How the tunnelling time of a border trap responds to a change

Student: A hole in the channel of a silicon transistor can tunnel into a trap at depth x in the gate oxide. Suppose I change one thing: the depth, the barrier, the mass or the oxide field. Can I predict the sign and size of the change in the time constant τ before I compute it?

Lecturer: Yes, once the premises are fixed. Depth x runs from a sharp interface into the oxide. Hole energy is counted upwards, so the valence-band edge of the oxide is a barrier, and φ is its height above the hole energy E at the interface. The hole moves perpendicular to the interface, with one effective mass m throughout the barrier. The trap level lies at E, so the transfer is elastic.

Student: And what sets the rate?

Lecturer: We take weak coupling between the trap and a continuum of channel states, so Fermi's golden rule applies: 1/τ is proportional to the squared matrix element. We also take the matrix element to be proportional to the hole's envelope function ψ at the trap. All other factors go into a prefactor time τ₀, which stays fixed unless we change it on purpose.

Student: Then let me do the flat barrier. Inside it, −(ħ²/2m) ψ″ + φψ = 0, with energy measured from E. The decaying solution is ψ ∝ exp(−κx), with κ = √(2mφ)/ħ. So the decay length is 1/κ?

Lecturer: That is the decay length of ψ. The rate contains |ψ|² ∝ exp(−2κx), so the length in τ is half as long:

τ(x) = τ₀ exp(x/λ), λ = 1/(2κ) = ħ/(2√(2mφ)).

Call the exponent S. At zero field S = x/λ. A change in S multiplies τ by exp(ΔS), and this is the rule we shall use throughout.

Student: I need numbers to argue with.

Lecturer: Take a model gate oxide with an assumed hole barrier φ = 4.6 eV, an assumed mass m = 0.4 mₑ, where mₑ is the free-electron mass, and an assumed prefactor τ₀ = 10⁻¹⁰ s. The trap sits at x = 1.5 nm. Then λ = 0.0719 nm, S = 20.8 and τ = 0.113 s. All the results below belong to this model.

CHANGE 1: A DEEPER TRAP

Student: Move the trap 0.1 nm deeper. That is 6.67 percent of its depth. Why shouldn't τ rise by the same percentage?

Lecturer: Because depth enters through the exponent. Reason first: a deeper trap sees a smaller |ψ|², so τ rises. The size is set by comparing the shift with λ, not with x. Here the shift is larger than λ, so τ must grow by more than a factor e.

Student: Now the calculation. The ratio is exp(Δx/λ) = 4.01. The original depth has dropped out.

Lecturer: It drops out because S is linear in x at zero field. We shall lose that property when the field is on.

CHANGE 2: A LOWER BARRIER

Student: Return the trap to its first position and lower φ by 0.5 eV. The hole penetrates further, so τ falls. For the size I would use a tangent: S ∝ √φ, hence ΔS ≈ −S Δ/(2φ), where Δ is the lowering. This gives a ratio of 0.322.

Lecturer: Can you tell on which side of your estimate the result lies?

Student: The square root is concave, so its curve lies below its tangent. The new S is smaller than my estimate, and τ falls further than I said.

Lecturer: Now calculate it without the tangent:

τ_new/τ = exp{(x/λ)[√((φ − Δ)/φ) − 1]} = 0.312.

It is below your estimate, as you argued.

Student: Would a trap at twice the depth show the same ratio?

Lecturer: The logarithm of the ratio is proportional to x. Doubling the depth therefore squares the ratio, which becomes 0.0972. A change of barrier acts more strongly on a deeper trap, whereas the fixed shift in Change 1 gave the same factor at every depth.

CHANGE 3: A HEAVIER HOLE

Student: Restore the barrier and raise the mass from 0.4 mₑ to an assumed 0.5 mₑ. A heavier particle has a larger κ, so τ rises. The tangent gives ΔS ≈ S Δm/(2m) and a ratio of 13.5. Since the tangent understated the effect last time, does it understate this one too?

Lecturer: Use the same concavity. The curve lies below the tangent on both sides of the starting point. When the parameter goes down, the tangent understates the fall of S. When it goes up, the tangent overstates the rise. So the result must be below your number.

Student: The calculation gives exp{(x/λ)[√(m_new/m) − 1]} = 11.7. It is below, and τ still rises.

CHANGE 4: AN OXIDE FIELD

Student: Now return to the first mass and switch on a field F. What sign do you give it?

Lecturer: F is positive when the force on a hole points from the channel into the oxide, and q is the positive elementary charge. The barrier at depth x′ is then φ − qFx′. We take F uniform and require qFx < φ, so the hole stays below the barrier edge all the way to the trap.

Student: Then κ varies along the path. Can I still use an exponential?

Lecturer: Use the WKB exponential, with any variation of its prefactor left out, since we hold τ₀ fixed. The exponent adds up the local decay:

S = (2/ħ) ∫₀ˣ √(2m(φ − qFx′)) dx′
= [4√(2m)/(3ħqF)] [φ^(3/2) − (φ − qFx)^(3/2)].

WKB requires |dκ/dx′| ≪ κ². For F = 0.5 V/nm the ratio of the two sides is largest at the trap, where the barrier is lowest, and there it equals 0.0102.

Student: I object to something else. The field also shifts the trap level by qFx relative to the channel. If the level was at E before, it isn't at E now.

Lecturer: Correct, so we must say what is being compared. We compare traps at the same depth, each aligned with E under its own condition. At zero field the aligned level lies φ below the oxide's valence-band edge at the trap, on the hole-energy scale. With the field on, it lies φ − qFx below that edge. The field therefore selects a different trap level, and the formula compares tunnelling times for the levels selected.

Student: Good. Now the prediction. The barrier falls from φ to φ − qFx along the path, so on average it is lowered by qFx/2. I put this average into the tangent rule of Change 2 and get ΔS ≈ −(x/λ) qFx/(4φ). So τ falls, by a factor of 0.428.

Lecturer: To calculate it, define f = qFx/φ and write the exponent as

S = (x/λ) g(f), g(f) = (2/(3f)) [1 − (1 − f)^(3/2)].

As f → 0, g → 1 and we recover the flat barrier. The first correction is −f/4, which is your estimate. Here f = 0.163, g = 0.958 and τ_field/τ = 0.417. The fall is a little stronger than your tangent gave, again because the square root is concave.

CHANGE 5: THE FIELD REVERSED

Student: If I reverse the field, the average barrier rises by the same amount. Doesn't τ rise by the reciprocal of the factor we just found?

Lecturer: The sign is right. For the size, pair the two directions at each point of the path. Concavity gives √(φ − u) + √(φ + u) < 2√φ for 0 < u < φ. After integration, S(F) + S(−F) < 2S(0).

Student: So the product of the two ratios is less than 1. The favourable field speeds up the exchange by a larger factor than the reversed field slows it down.

Lecturer: Now put −f into g. The reversed field gives τ_field/τ = 2.29, while the reciprocal you proposed is 2.40. The product of the two ratios is 0.955.

CHANGE 6: THE SAME FIELD, TWICE THE DEPTH

Student: For a change of barrier, doubling the depth squared the ratio. Does it square the field ratio as well?

Lecturer: Look at your estimate, ΔS ≈ −qFx²/(4λφ). How does it depend on depth?

Student: As x². One power comes from the length of the path, the other from the larger potential drop. Doubling x multiplies the logarithm by four, so the ratio goes to its fourth power.

Lecturer: That is the leading term. We can also find the side on which the correction lies. In the series of √(1 − u), every term after the first is negative for 0 < u < 1. Hence 1 − g(f) has positive coefficients, beginning with f/4, and doubling f more than doubles it. The extra path length supplies another factor of two. So the logarithm grows by more than four.

Student: At the doubled depth the calculation gives τ_field/τ = 0.0270, with both times taken at that depth. The fourth power of the earlier ratio is 0.0303, so the response is indeed stronger.

CHANGE 7: BARRIER OR MASS?

Student: At zero field S depends on the product mφ. Cutting m by one tenth or φ by one tenth must do the same thing. Is that still true with the field on?

Lecturer: Keep F positive and let c = 9/10 be the remaining fraction. With the mass cut, the integrand becomes √c √(φ − u), where u = qFx′. With the barrier cut, it becomes √(cφ − u). Which is smaller?

Student: Since c < 1 and u > 0, cφ − u is less than c(φ − u). The barrier cut leaves the smaller exponent, so it shortens τ more.

Lecturer: The reason is that the cut lowers φ but leaves the potential drop qFx unchanged. The drop is then a larger fraction of the barrier. At the original depth of 1.5 nm and F = 0.5 V/nm, the mass cut multiplies τ by 0.359 and the barrier cut multiplies it by 0.326. Both ratios refer to τ with the field already on.

Student: And for the reversed field?

Lecturer: Then u is negative and the inequality turns round: cφ − u exceeds c(φ − u). The mass cut has the stronger effect.

CHANGE 8: A LONGER OBSERVATION

Student: Suppose I don't change the trap at all, but wait longer. How much deeper into the oxide do I reach?

Lecturer: Define the reach X as the depth at which τ equals the observation time t. At zero field X = λ ln(t/τ₀). Predict the effect of making t ten times longer.

Student: The reach increases. It gains λ ln 10, whatever the first observation time was, provided t > τ₀.

Lecturer: For t = 1 s the first reach is 1.66 nm. The longer observation adds 0.166 nm.

Student: Could I switch on the favourable field instead and keep t fixed?

Lecturer: The field lowers S at each depth, so the condition τ = t moves deeper. Let ℓ be the zero-field reach. Setting S = ℓ/λ and solving for X gives

X = (φ/qF) {1 − [1 − 3qFℓ/(2φ)]^(2/3)},

for 0 < 3qFℓ < 2φ. With F = 0.5 V/nm, X = 1.74 nm, a gain of 0.0853 nm. In this model the tenfold observation time gains more depth than the field does.

CHANGE 9: THE PREFACTOR

Student: You have protected τ₀ all along. What if it doubles?

Lecturer: Then τ doubles at every depth, since τ₀ stands outside the exponential. At zero field and fixed t, the reach shrinks by λ ln 2, which is 0.0499 nm.

Student: And if I heat the model?

Lecturer: S contains no temperature. If φ, m, F and τ₀ are held fixed, τ does not change. If heating changes τ₀ alone, τ changes by the same factor as τ₀.

Student: Then I can collect the predictions for the trap at 1.5 nm. Each ratio compares the changed τ with the original zero-field τ:

Depth increased by 0.1 nm: slower, ratio 4.01
Barrier lowered by 0.5 eV: faster, ratio 0.312
Mass raised to 0.5 mₑ: slower, ratio 11.7
Field +0.5 V/nm: faster, ratio 0.417
Field −0.5 V/nm: slower, ratio 2.29
Prefactor doubled: slower, ratio 2

Lecturer: The signs follow from whether S or τ₀ rises or falls. For the first five changes, the size follows from exp(ΔS).

The ratio of the changed τ to the original zero-field τ is plotted here against the original trap depth x for those five changes, with the sizes you listed, starting from φ = 4.6 eV and m = 0.4 mₑ and with τ₀ held fixed. On the logarithmic scale the deeper trap gives a horizontal line, while the changes of barrier and mass give straight lines that move away from 1 with depth. The two field curves bend, and beyond a certain depth the favourable field shortens τ more than the lowered barrier does.

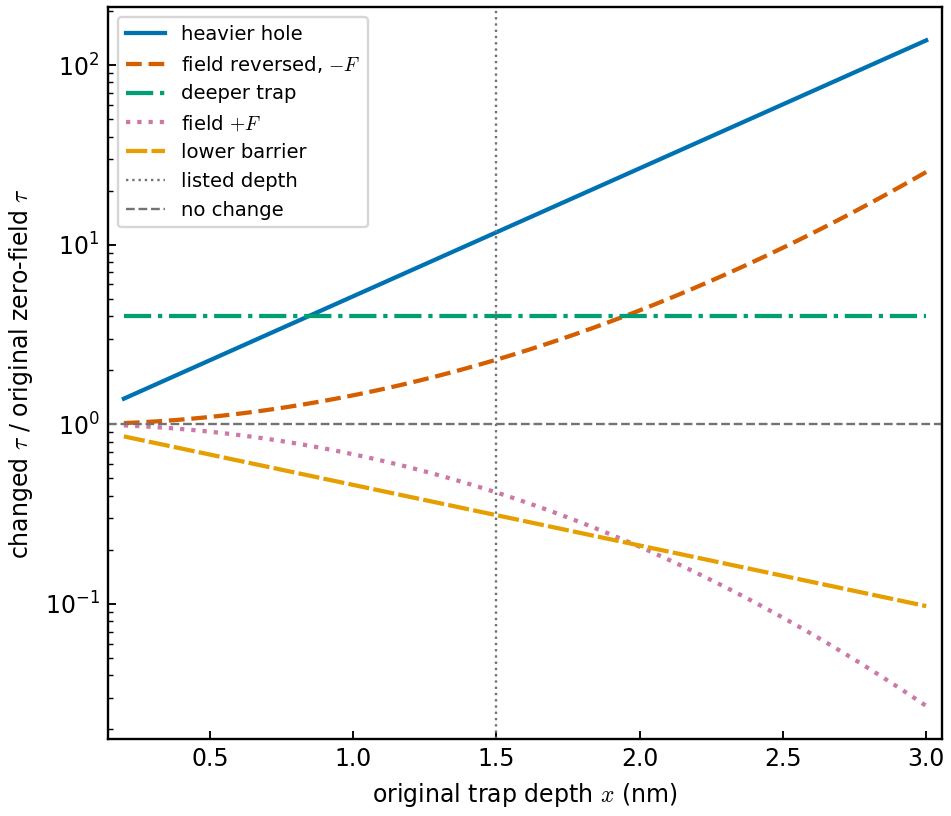

